# Small-s and large-s limits of the vdW-DF exchange partners

## Definitions

I take a spin-unpolarized density $n(\mathbf r)$ and write a van der Waals density functional (vdW-DF) as $E_{xc}=E_x+E_c^{\rm LDA}+E_c^{\rm nl}$, with local correlation $E_c^{\rm LDA}$ and nonlocal correlation $E_c^{\rm nl}$. The exchange partner is

$$E_x=\int n\,\varepsilon_x^{\rm LDA}(n)\,F_x(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2k_Fn},\qquad k_F=(3\pi^2n)^{1/3},$$

where $\varepsilon_x^{\rm LDA}$ is the exchange energy per electron of the uniform gas. I want the coefficient in $F_x=1+\mu_{\rm eff}s^2+\dots$ and the leading form as $s\to\infty$, with $f\sim g$ meaning $f/g\to1$. I take the following enhancement factors and parameters as given definitions; $\mu$ and $\kappa$ belong to the functional in which they stand.

**revPBE and B86R** share the form

$$F_x=1+\frac{\mu s^2}{(1+\mu s^2/\kappa)^p}=1+\kappa^p\mu^{1-p}s^{2-2p}\left(1+\frac{\kappa}{\mu s^2}\right)^{-p}.\tag{1}$$

For revPBE, $p=1$, $\mu$ = 0.2195 and $\kappa$ = 1.245. For B86R, $p=4/5$, $\mu=10/81$ and $\kappa$ = 0.7114.

**optB88** has $\mu$ = 0.22, $\mu/\beta$ = 1.2 and $\gamma=2^{4/3}(3\pi^2)^{1/3}$ in

$$F_x=1+\frac{\mu s^2}{1+\beta s\operatorname{arsinh}(\gamma s)}.\tag{2}$$

**C09** has $\mu$ = 0.0617, $\kappa$ = 1.245 and $\alpha$ = 0.0483 in

$$F_x=1+\mu s^2e^{-\alpha s^2}+\kappa\left(1-e^{-\alpha s^2/2}\right).\tag{3}$$

**PW86r** has $a$ = 0.1234, $b$ = 17.33 and $c$ = 0.163 in

$$F_{\rm PW}=(1+P)^{1/15}=c^{1/15}s^{2/5}(1+R)^{1/15},\tag{4}$$

where $P=15as^2+bs^4+cs^6$ and $R=(1+15as^2+bs^4)/(cs^6)$.

**cx** has $\eta$ = 0.02178 and $\zeta$ = 1.15 in

$$F_{\rm cx}=\frac{1+\mu s^2}{1+\eta s^6}+\frac{\eta s^6}{\zeta+\eta s^6}F_{\rm PW},\tag{5}$$

with $\mu=-Z_{ab}/9$ and $Z_{ab}$ = −0.8491. The nonlocal correlation paired with cx is built from an internal semilocal functional whose exchange factor is defined as $F_{\rm int}=1-Z_{ab}s^2/9$.

## Route A: series expansion

### Small s

The binomial series $(1+y)^{-p}=1-py+O(y^2)$ with $y=\mu s^2/\kappa$ turns (1) into

$$F_x=1+\mu s^2-\frac{p\mu^2}{\kappa}s^4+O(s^6).$$

In (2) I insert $\operatorname{arsinh}(\gamma s)=\gamma s+O(s^3)$ and expand the denominator geometrically:

$$F_x=1+\mu s^2-\mu\beta\gamma s^4+O(s^6).$$

Thus $\mu_{\rm eff}=\mu$ for revPBE, B86R and optB88. In (3) both exponential terms contribute at order $s^2$:

$$F_x=1+\left(\mu+\frac{\kappa\alpha}{2}\right)s^2-\left(\mu\alpha+\frac{\kappa\alpha^2}{8}\right)s^4+O(s^6).$$

For (4), the series $(1+P)^{1/15}=1+P/15-7P^2/15^2+O(P^3)$ gives

$$F_{\rm PW}=1+as^2+\left(\frac{b}{15}-7a^2\right)s^4+O(s^6).$$

In (5) the first term is $1+\mu s^2-\eta s^6+O(s^8)$ and the second is $\eta s^6/\zeta+O(s^8)$, so

$$F_{\rm cx}=F_{\rm int}+\eta\left(\frac1\zeta-1\right)s^6+O(s^8).$$

The cx factor therefore matches the internal functional through order $s^4$.

### Large s

I expand the second form of (1) in $1/s^2$:

$$F_x=1+\kappa^p\mu^{1-p}s^{2-2p}\left[1-\frac{p\kappa}{\mu s^2}+O(s^{-4})\right].$$

For $p=1$ the power of $s$ in front vanishes and revPBE tends to $1+\kappa$. For $p=4/5$ the power is $2/5$, and B86R obeys $F_x\sim\kappa^{4/5}\mu^{1/5}s^{2/5}$.

In (2) I divide numerator and denominator by $\beta s$ and use $\operatorname{arsinh}(\gamma s)=\ln(2\gamma s)+O(s^{-2})$:

$$F_x=1+\frac{(\mu/\beta)\,s}{\ln s+\ln2\gamma+O(1/s)}\sim\frac\mu\beta\,\frac{s}{\ln s}.$$

In (3) the Gaussians fall faster than any power of $s$, so C09 tends to $1+\kappa$. The second form of (4) gives

$$F_{\rm PW}=c^{1/15}s^{2/5}\left[1+\frac{b}{15cs^2}+O(s^{-4})\right].$$

In (5) the first term is $O(s^{-4})$ and the weight of $F_{\rm PW}$ is $1+O(s^{-6})$. Hence $F_{\rm cx}=F_{\rm PW}+O(s^{-4})\sim c^{1/15}s^{2/5}$.

## Route B: two-sided bounds

Here I start again from (1)–(5), enclose each factor between two functions and apply the squeeze theorem.

### Four inequalities

Let $y>0$ and $0<p\le1$. A decreasing convex function lies below its initial value and above its initial tangent, so

$$1-py\le(1+y)^{-p}\le1,\qquad 1-y\le e^{-y}\le1.\tag{6}$$

Integrating the second chain from $0$ to $y$ gives

$$y-\tfrac12y^2\le1-e^{-y}\le y.\tag{7}$$

In $(1+y)^p-1=p\int_0^y(1+t)^{p-1}dt$ the integrand lies between $1/(1+y)$ and $1$, so

$$\frac{py}{1+y}\le(1+y)^p-1\le py.\tag{8}$$

The integral $\operatorname{arsinh}y=\int_0^y(1+t^2)^{-1/2}dt$ is at most $y$. The same function equals $\ln(y+\sqrt{1+y^2})$, whose argument lies between $2y$ and $2y+1/(2y)$. With $\ln(1+x)\le x$ I obtain

$$0<\operatorname{arsinh}y\le y,\qquad \ln2y\le\operatorname{arsinh}y\le\ln2y+\frac1{4y^2}.\tag{9}$$

### Small s

I define $Q=(F_x-1)/s^2$, whose limit at $s=0$ is $\mu_{\rm eff}$. Applying (6) to (1), (6) and (9) to (2), and (6) and (7) to (3) gives

$$\begin{aligned}
\text{revPBE, B86R:}&\quad 0\le\mu-Q\le p\mu^2s^2/\kappa,\\
\text{optB88:}&\quad 0\le\mu-Q\le\mu\beta\gamma s^2,\\
\text{C09:}&\quad 0\le\mu+\kappa\alpha/2-Q\le(\mu\alpha+\kappa\alpha^2/8)s^2.
\end{aligned}\tag{10}$$

The right sides vanish as $s\to0$, which fixes $\mu_{\rm eff}$ as $\mu$, $\mu$ and $\mu+\kappa\alpha/2$. For PW86r, (8) with $y=P$ and $p=1/15$ gives

$$\frac{P}{15s^2(1+P)}\le Q\le\frac{P}{15s^2},$$

and both ends tend to $a$. For cx I rearrange (5) into

$$Q-\mu=\eta s^4\left[\frac{F_{\rm PW}}{\zeta+\eta s^6}-\frac{1+\mu s^2}{1+\eta s^6}\right].$$

Both fractions are positive, and $F_{\rm PW}\le1+P/15$ by (8), so

$$-\eta s^4(1+\mu s^2)\le Q-\mu\le\frac{\eta s^4}{\zeta}\left(1+\frac{P}{15}\right).$$

Thus $Q\to-Z_{ab}/9$, and $F_{\rm cx}-F_{\rm int}=s^2(Q-\mu)$ is bounded by a multiple of $s^6$ near zero.

### Large s

With $y=\kappa/(\mu s^2)$, inequality (6) encloses (1):

$$1-\frac{p\kappa}{\mu s^2}\le\frac{F_x-1}{\kappa^p\mu^{1-p}s^{2-2p}}\le1.$$

The ratio tends to $1$, which gives the plateau $1+\kappa$ of revPBE and the growth $\kappa^{4/5}\mu^{1/5}s^{2/5}$ of B86R.

For optB88 I take $s>1$ and define

$$r=\frac{(F_x-1)\ln s}{(\mu/\beta)s}=\frac{\ln s}{\operatorname{arsinh}(\gamma s)+1/(\beta s)}.$$

Then (9) gives

$$\frac{\ln s}{\ln(2\gamma s)+1/(\beta s)+1/(4\gamma^2s^2)}\le r\le\frac{\ln s}{\ln(2\gamma s)}.$$

Both ends tend to $1$, so $F_x\sim(\mu/\beta)s/\ln s$. By the upper bound, $r\ge9/10$ requires $s\ge(2\gamma)^9$ ≈ 5.4 × 10¹⁰.

For C09 I set $y=\alpha s^2/2$, so that $1+\kappa-F_x=e^{-y}[\kappa-(2\mu/\alpha)ye^{-y}]$. The tangent inequality $e^{y-1}\ge y$ gives $ye^{-y}\le1/e$, hence

$$\left(\kappa-\frac{2\mu}{e\alpha}\right)e^{-y}\le1+\kappa-F_x\le\kappa e^{-y}.$$

Both ends vanish as $s\to\infty$. The bracket on the left equals 0.305, which is positive, so C09 approaches $1+\kappa$ from below.

For PW86r, (8) with $y=R$ gives

$$1\le\frac{F_{\rm PW}}{c^{1/15}s^{2/5}}\le1+\frac R{15},$$

and $R\to0$. For cx I divide (5) by $F_{\rm PW}\ge1$ and find

$$-\frac{\zeta}{\eta s^6}\le\frac{F_{\rm cx}}{F_{\rm PW}}-1\le\frac{1+\mu s^2}{\eta s^6}.$$

Both factors therefore grow as $c^{1/15}s^{2/5}$.

## The common result

| Partner | $\mu_{\rm eff}$ | Leading form at large $s$ |
|---|---|---|
| revPBE | $\mu$ = 0.2195 | $1+\kappa$ = 2.245 |
| C09 | $\mu+\kappa\alpha/2$ = 0.0918 | $1+\kappa$ = 2.245 |
| PW86r | $a$ = 0.1234 | 0.886 $s^{2/5}$ |
| cx | $-Z_{ab}/9$ = 0.0943 | 0.886 $s^{2/5}$ |
| B86R | $10/81$ = 0.1235 | 0.501 $s^{2/5}$ |
| optB88 | $\mu$ = 0.22 | 1.2 $s/\ln s$ |

## The two limits in a model gap

I model the gap between a two-dimensional channel and its contact metal by two exponential tails that start at $z=\pm d/2$. I assume a common amplitude $n_0$ = 200 nm⁻³ and decay length $\lambda$ = 0.04 nm. With $u=z/\lambda$, their sum is $n=n_m\cosh u$, where $n_m=2n_0e^{-d/(2\lambda)}$. The reduced gradient is

$$s=s_*\frac{|\sinh u|}{\cosh^{4/3}u},\qquad s_*=\frac{1}{2\lambda(3\pi^2n_m)^{1/3}}.$$

At the midplane $s=0$, and near it $F_x=1+\mu_{\rm eff}s_*^2u^2+O(u^4)$. Setting $ds/du=0$ gives $3\cosh^2u=4\sinh^2u$, or $\cosh u=2$. For $d>2\lambda\operatorname{arcosh}2$ this maximum lies inside the gap and equals $s_{\max}=\sqrt3\,s_*/2^{4/3}$, which grows as $e^{d/(6\lambda)}$.

Assumed widths of 0.3 nm and 1 nm give $s_{\max}$ values of $s_1$ = 1.32 and $s_2$ = 24.3.

| Partner | $F_x(s_1)$ | $1+\mu_{\rm eff}s_1^2$ | $F_x(s_2)$ | Leading form at $s_2$ |
|---|---|---|---|---|
| revPBE | 1.291 | 1.380 | 2.233 | 2.245 |
| C09 | 1.149 | 1.159 | 2.245 | 2.245 |
| PW86r | 1.309 | 1.214 | 3.211 | 3.175 |
| cx | 1.162 | 1.163 | 3.211 | 3.175 |
| B86R | 1.173 | 1.214 | 2.782 | 1.796 |
| optB88 | 1.220 | 1.381 | 5.735 | 9.143 |

At $s_1$, revPBE, C09, B86R and optB88 lie below their parabolas, as (10) requires, while PW86r lies above its own. At $s_2$, B86R exceeds its leading form by nearly the additive $1$ in (1), and optB88 lies below its leading form.

Evaluating (1)–(5) at $s_1$ and $s_2$ samples the passage from one limit to the other, which the figure shows in full on logarithmic axes for the given parameters. At $s_1$ = 1.32 all six factors still lie between 1.149 and 1.309. By $s_2$ = 24.3 they have separated into the three large-$s$ classes: revPBE and C09 level off at their common plateau of 2.245, cx has merged with PW86r and grows as $s^{2/5}$ with B86R approaching the same power below them, and optB88 rises fastest.

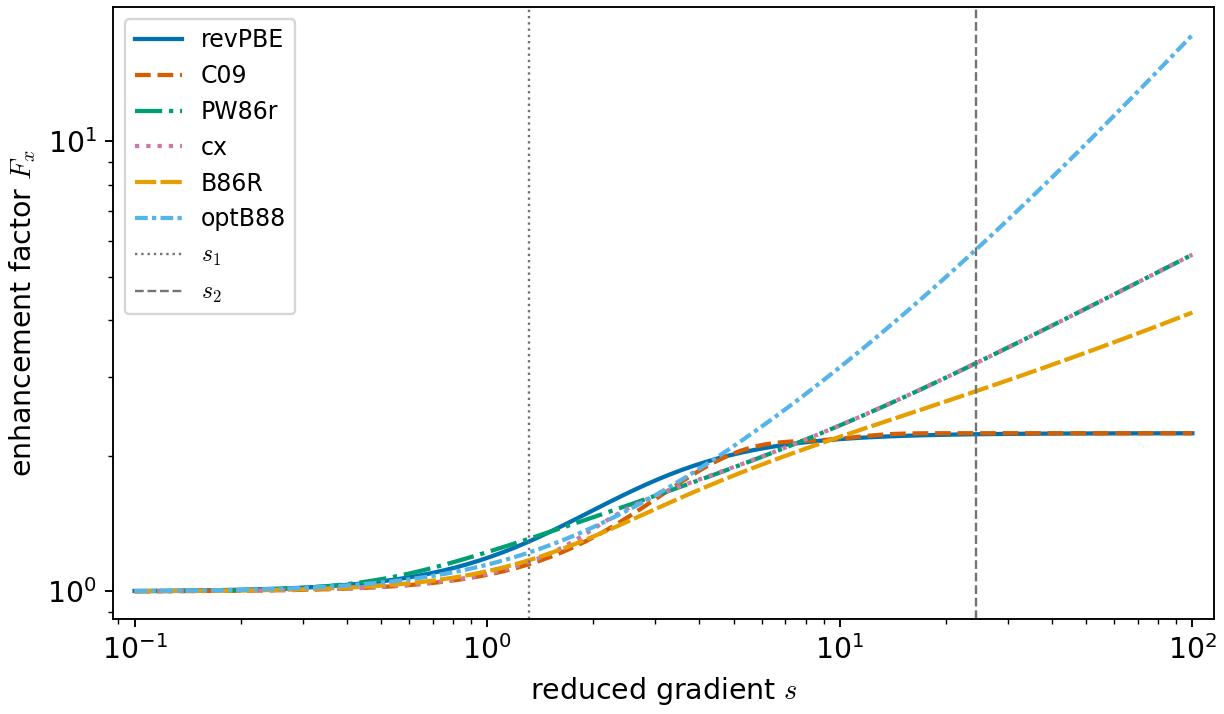

## What each route assumes

**Both routes** take (1)–(5) as definitions, with $s$ real and with fixed positive $\mu,\kappa,\alpha,\beta,\gamma,a,b,c,\eta,\zeta$. Neither uses a density profile. The numbers of the gap table add the assumed two-tail density and belong to that model.

**Route A** assumes that each factor is analytic at $s=0$, and that at large $s$ a series in $1/s$ remains once powers, logarithms and Gaussians are separated. I used each series inside its domain of convergence:

- For (1), the small-$s$ series needs $s<\sqrt{\kappa/\mu}$ and the large-$s$ series needs the reverse. The boundary is 2.38 for revPBE and 2.40 for B86R.
- For (2), the power series of the inverse hyperbolic sine needs $s<1/\gamma$ = 0.128.
- For (4), the binomial series need $P<1$, or $s$ < 0.439, and $R<1$, or $s$ > 10.3.

This route yields the correction terms, with each remainder specified by its order.

**Route B** assumes the monotonicity and convexity behind (6)–(9), the range $0<p\le1$ and the squeeze theorem. It needs no convergent series. Its inequalities bound the remainders at every $s>0$, except that the bounds on $r$ were derived for $s>1$. The conclusion that C09 stays below its plateau uses the further condition $2\mu<e\alpha\kappa$, which the given parameters satisfy.